RESONANT ACTIVATION OVER A FLUCTUATING LINEAR BARRIER

Mean escape time of an overdamped particle whose constant force changes sign at random. The escape time is obtained in closed form, then its slow and fast limits and the minimum between them. The illustration is a mobile ion in a gate oxide under a randomly switching bias.

1. PREMISES AND CONVENTIONS

P1. The particle moves on 0 ≤ x ≤ L without inertia. Its diffusion coefficient D is constant and its mobility is D/(k_BΘ), with Θ the temperature.

P2. The force is sF, with F > 0 and s = ±1. For s = +1 it points to the exit at L; for s = −1 it points away, and the particle faces a linear barrier of height FL.

P3. The sign s flips at rate γ in either direction, independently of x. The number of flips in a time t is then Poissonian with mean γt, and the force correlation is F² exp(−2γt).

P4. The wall at x = 0 reflects. The particle is removed when it first reaches x = L.

P5. At t = 0 the particle is at x = 0, and both signs are equally probable.

Units: lengths in L, times in L²/D. Two parameters remain:

f = FL/(k_BΘ),  g = γL²/D.   (1)

The drift velocity in these units is sf. T₊(x) and T₋(x) are the mean exit times from x with initial sign + or −. The quantity sought is

τ = [T₊(0) + T₋(0)]/2,  mean escape time = (L²/D) τ.   (2)

The means are finite: from every start the chance of exit within unit time exceeds some fixed positive number, so the survival probability falls at least geometrically.

2. BACKWARD EQUATIONS

In a short time dt the displacement δ has mean sf dt and mean square 2dt. The sign flips with probability g dt. Averaging over this first step gives

T_s(x) = dt + (1 − g dt)⟨T_s(x + δ)⟩ + g dt T₋s(x) + o(dt).

Expand T_s(x + δ) to second order in δ and collect the terms in dt:

T₊″ + f T₊′ − g(T₊ − T₋) = −1,
T₋″ − f T₋′ + g(T₊ − T₋) = −1.   (3)

Boundary conditions:
• At x = 1 the particle is removed at once, so T₊(1) = T₋(1) = 0.
• At x = 0 reflection makes the mean displacement positive and of order √dt. Every other term in the balance is of order dt, so T₊′(0) = T₋′(0) = 0.

3. SOLUTION

Define M = (T₊ + T₋)/2 and Δ = (T₊ − T₋)/2. Half the sum and half the difference of (3) are

M″ + fΔ′ = −1,   (4a)
Δ″ + fM′ − 2gΔ = 0.   (4b)

Integrate (4a) from 0 to x with M′(0) = 0, and write Δ₀ = Δ(0):

M′ = −x − f(Δ − Δ₀).   (5)

Insert this in (4b):

Δ″ − q²Δ = fx − f²Δ₀,  q² = f² + 2g.   (6)

A particular solution is −fx/q² + f²Δ₀/q². Add A cosh qx + B sinh qx.
• Δ′(0) = 0 gives B = f/q³.
• Δ(0) = Δ₀ gives A = Δ₀(1 − f²/q²) = 2gΔ₀/q².

Hence

Δ(x) = −fx/q² + f²Δ₀/q² + (2gΔ₀/q²) cosh qx + (f/q³) sinh qx.   (7)

The last condition, Δ(1) = 0, fixes

Δ₀ = −f (sinh q/q − 1)/(f² + 2g cosh q).   (8)

The denominator is positive, so the solution exists and is unique. Since sinh q > q, Δ₀ is negative: a start with the force towards the exit is the faster one.

Integrate (5) from x to 1 with M(1) = 0:

M(x) = (g/q²)(1 − x²) + (f²/q⁴)(cosh q − cosh qx)
    + (2gfΔ₀/q²)[(sinh q − sinh qx)/q − (1 − x)].   (9)

At x = 0, with (8), this is

τ = g/q² + f²(cosh q − 1)/q⁴ − 2gf²(sinh q/q − 1)²/[q²(f² + 2g cosh q)].

Put the last two terms over the common denominator q⁴(f² + 2g cosh q). The part of the numerator proportional to 2gf² is

cosh q (cosh q − 1) − (sinh q − q)² = 1 − cosh q + 2q sinh q − q²,

where cosh² q − sinh² q = 1 was used. The closed form is therefore

τ(f,g) = g/q² + (f²/q⁴) N/(f² + 2g cosh q),   (10)
N = f²(cosh q − 1) + 2gW,
W = 1 − cosh q + 2q sinh q − q².

W is positive for q > 0. Its power series starts with q²/2, and for n ≥ 2 the coefficient of q²ⁿ is 2/(2n − 1)! − 1/(2n)! = (4n − 1)/(2n)! > 0. Both terms of (10) are thus positive for g > 0. This is used in section 7.

4. SLOW FLIPPING

At g = 0, q = f and (10) becomes

τ(f,0) = (cosh f − 1)/f².   (11)

Direct check: without flips, (3) gives for the barrier state

T₋(0) = ∫₀¹ dy e^(fy) ∫₀^y dz e^(−fz) = (e^f − 1 − f)/f².

Reversing the sign of f gives T₊(0) = (e^(−f) − 1 + f)/f². Half the sum is (11).

The departure from (11) at a high barrier follows by letting f → ∞ with u = 2g cosh f/f² held fixed. Then g is exponentially small, q − f → 0, and the term f² cosh q dominates N. The result is

τ ≃ cosh f/[f²(1 + u)].   (12)

In this limit cosh f/f² ≃ T₋⁰/2, where T₋⁰ = (e^f − 1 − f)/f² is the static barrier time, and u ≃ gT₋⁰. Equation (12) then reads τ ≃ ½/(1/T₋⁰ + g). Half the starts face the barrier, and they are released by thermal escape at rate 1/T₋⁰ or by a flip at rate g. The plateau (11) is left when the two rates are comparable.

5. FAST FLIPPING

Divide the numerator and denominator of N/(f² + 2g cosh q) by 2g cosh q. For q → ∞, with f²/g growing no faster than a power of q, all terms containing 1/cosh q vanish exponentially, as does 1 − tanh q. What remains is

τ ≃ g/q² + (f²/q⁴)[2q − 1 + f²/(2g)].   (13)

Now hold f fixed and let g → ∞. From q² = f² + 2g, g/q² = 1/2 − f²/(2q²), so

τ = 1/2 − f²/(2q²) + 2f²/q³ + O(q⁻⁴).   (14)

The limit is τ = 1/2, or L²/(2D). It equals the time without any force, since (10) gives τ = 1/2 at f = 0. The first correction is negative: for f > 0 the limit is approached from below.

6. A MINIMUM EXISTS FOR EVERY f > 0

• The series of cosh f gives (cosh f − 1)/f² > 1/2. The slow limit lies above the fast limit.
• By (14) some finite g₁ has τ(f,g₁) < 1/2.
• τ is continuous in g for g ≥ 0.

Both end values exceed τ(f,g₁) and τ is continuous, so the lowest value is attained at a finite, nonzero flipping rate. This is resonant activation.

7. THE MINIMUM FOR A HIGH BARRIER

Set g = af and let f → ∞ at fixed a. Then q² = f²(1 + 2a/f) and q/f → 1. Multiply (13) by f:

fτ ≃ a/(1 + 2a/f) + (f³/q⁴)[2q − 1 + f/(2a)] → h(a),
h(a) = a + 2 + 1/(2a).   (15)

Completing the square,

h(a) = 2 + √2 + [√a − 1/√(2a)]²,

so h has a single minimum, at a = 1/√2, with value 2 + √2.

It remains to show that the lowest τ does not lie at flipping rates of another order in f.

(i) Large a. The second term of (10) is positive, so

fτ > fg/q² = af/(f + 2a).   (16)

The right side increases with a. For a ≥ 4 it is at least 4f/(f + 8), which tends to 4.

(ii) Small a. Drop the first term of (10) and the positive term 2gW:

fτ ≥ (f⁴/q⁴)(cosh q − 1)/(f + 2a cosh q).

The last fraction increases with cosh q and decreases with a, and cosh q ≥ cosh f. For a ≤ 1/8 it follows that

fτ ≥ [1 + 1/(4f)]⁻² (cosh f − 1)/[f + (cosh f)/4],   (17)

which also tends to 4.

(iii) Between. On 1/8 ≤ a ≤ 4 the convergence in (15) is uniform, because a is bounded above and away from zero.

Since 4 > 2 + √2, the lowest value for large f lies in range (iii), and its position tends to the minimum of h. In original units, as f → ∞,

γ_min ≃ Df/(√2 L²),  minimum escape time ≃ (2 + √2) L²/(Df).   (18)

8. THE SAME MINIMUM FROM DRIFT ALONE

Drop diffusion from the model. The particle then moves at velocity ±f and rests at x = 0 while the force points to the wall. The backward equations become

fT₊′ − g(T₊ − T₋) = −1,
−fT₋′ + g(T₊ − T₋) = −1,   (19)

with T₊(1) = 0. A particle resting at the wall waits a mean time 1/g for a flip, so T₋(0) = T₊(0) + 1/g.

Adding the equations gives (T₊ − T₋)′ = −2/f, hence T₊ − T₋ = −1/g − 2x/f. The first equation becomes T₊′ = −2/f − 2gx/f². Integrating from 0 to 1,

T₊(0) = 2/f + g/f²,
τ_drift = 2/f + g/f² + 1/(2g).   (20)

With g = af this is h(a)/f, in agreement with (15). The terms show what competes:
• 1/(2g) is the mean wait for the first favourable force. It falls as flipping becomes faster.
• g/f² comes from reversals during the run to the exit. It grows as flipping becomes faster.

The minimum balances the two: 1/(2g) = g/f² gives g = f/√2.

9. ILLUSTRATION: AN ION IN A GATE OXIDE UNDER A SWITCHING BIAS

Model system: a single positive ion of charge e in a gate oxide of thickness L = 10 nm at Θ = 400 K. The potential drop across the oxide switches at random between +V and −V, with V = 0.5 V. The field is taken as uniform, so F = eV/L. One interface reflects the ion and the other captures it; image forces and binding at the interfaces are left out of the model. The diffusion coefficient is assumed to be D = 10⁻¹⁴ cm²/s. The ion starts at the reflecting interface, with both bias signs equally probable.

Parameters. Since FL = eV,

f = eV/(k_BΘ) = 14.5,  L²/D = 100 s.

Limits. Equation (11) gives 4.74 × 10⁵ s for slow switching. The fast limit L²/(2D) is 50 s.

Minimum. Numerical minimisation of (10) over 1/8 ≤ a ≤ 6 gives

a = 0.993,  γ_min = 0.144 s⁻¹,  escape time 19.7 s.

Rates outside this interval give longer times. For a ≥ 6, (16) gives fτ > 6f/(f + 12) = 3.28; for a ≤ 1/8, (17) gives fτ ≥ 3.87. Both bounds lie above the value fτ = 2.86 at the minimum.

The leading high-barrier formulas (18) give γ_min ≃ 0.103 s⁻¹ and 23.5 s at this f.

Escape time from (10) at three switching rates:

γ = 0.001 s⁻¹: 512 s
γ = 0.144 s⁻¹: 19.7 s
γ = 10 s⁻¹: 45.6 s

In this model the ion crosses soonest at the intermediate rate. The minimum time is shorter than the fast-switching limit by a factor 2.54 and shorter than the slow-switching limit by a factor 2.40 × 10⁴. All times scale as 1/D and all rates as D, so the assumed diffusion coefficient sets the time scale but leaves these two factors unchanged.

The plot below shows the mean escape time of the ion against the switching rate, from (10) and from drift alone (20), with L = 10 nm, Θ = 400 K, V = 0.5 V and the assumed D held fixed. The full result falls from the slow-switching plateau to the minimum and then rises to the fast limit. Drift alone reproduces the descent and gives a nearby minimum, but its time keeps growing towards both ends, where the full result levels off.

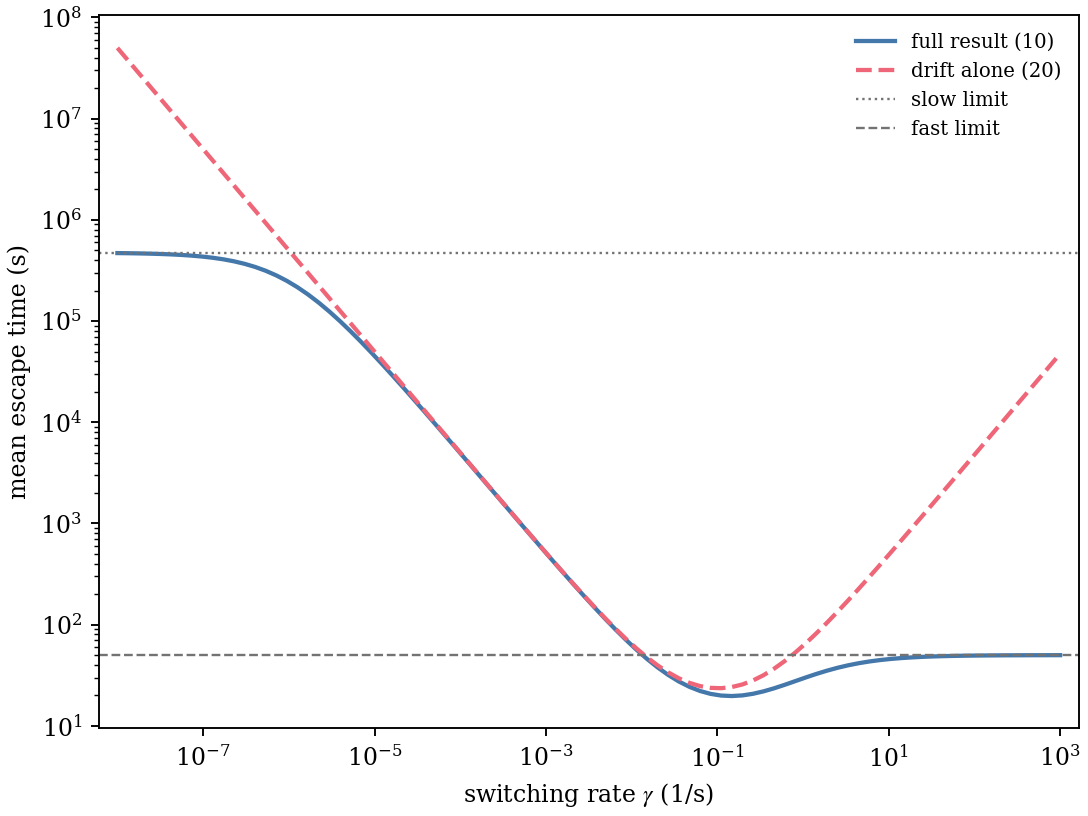

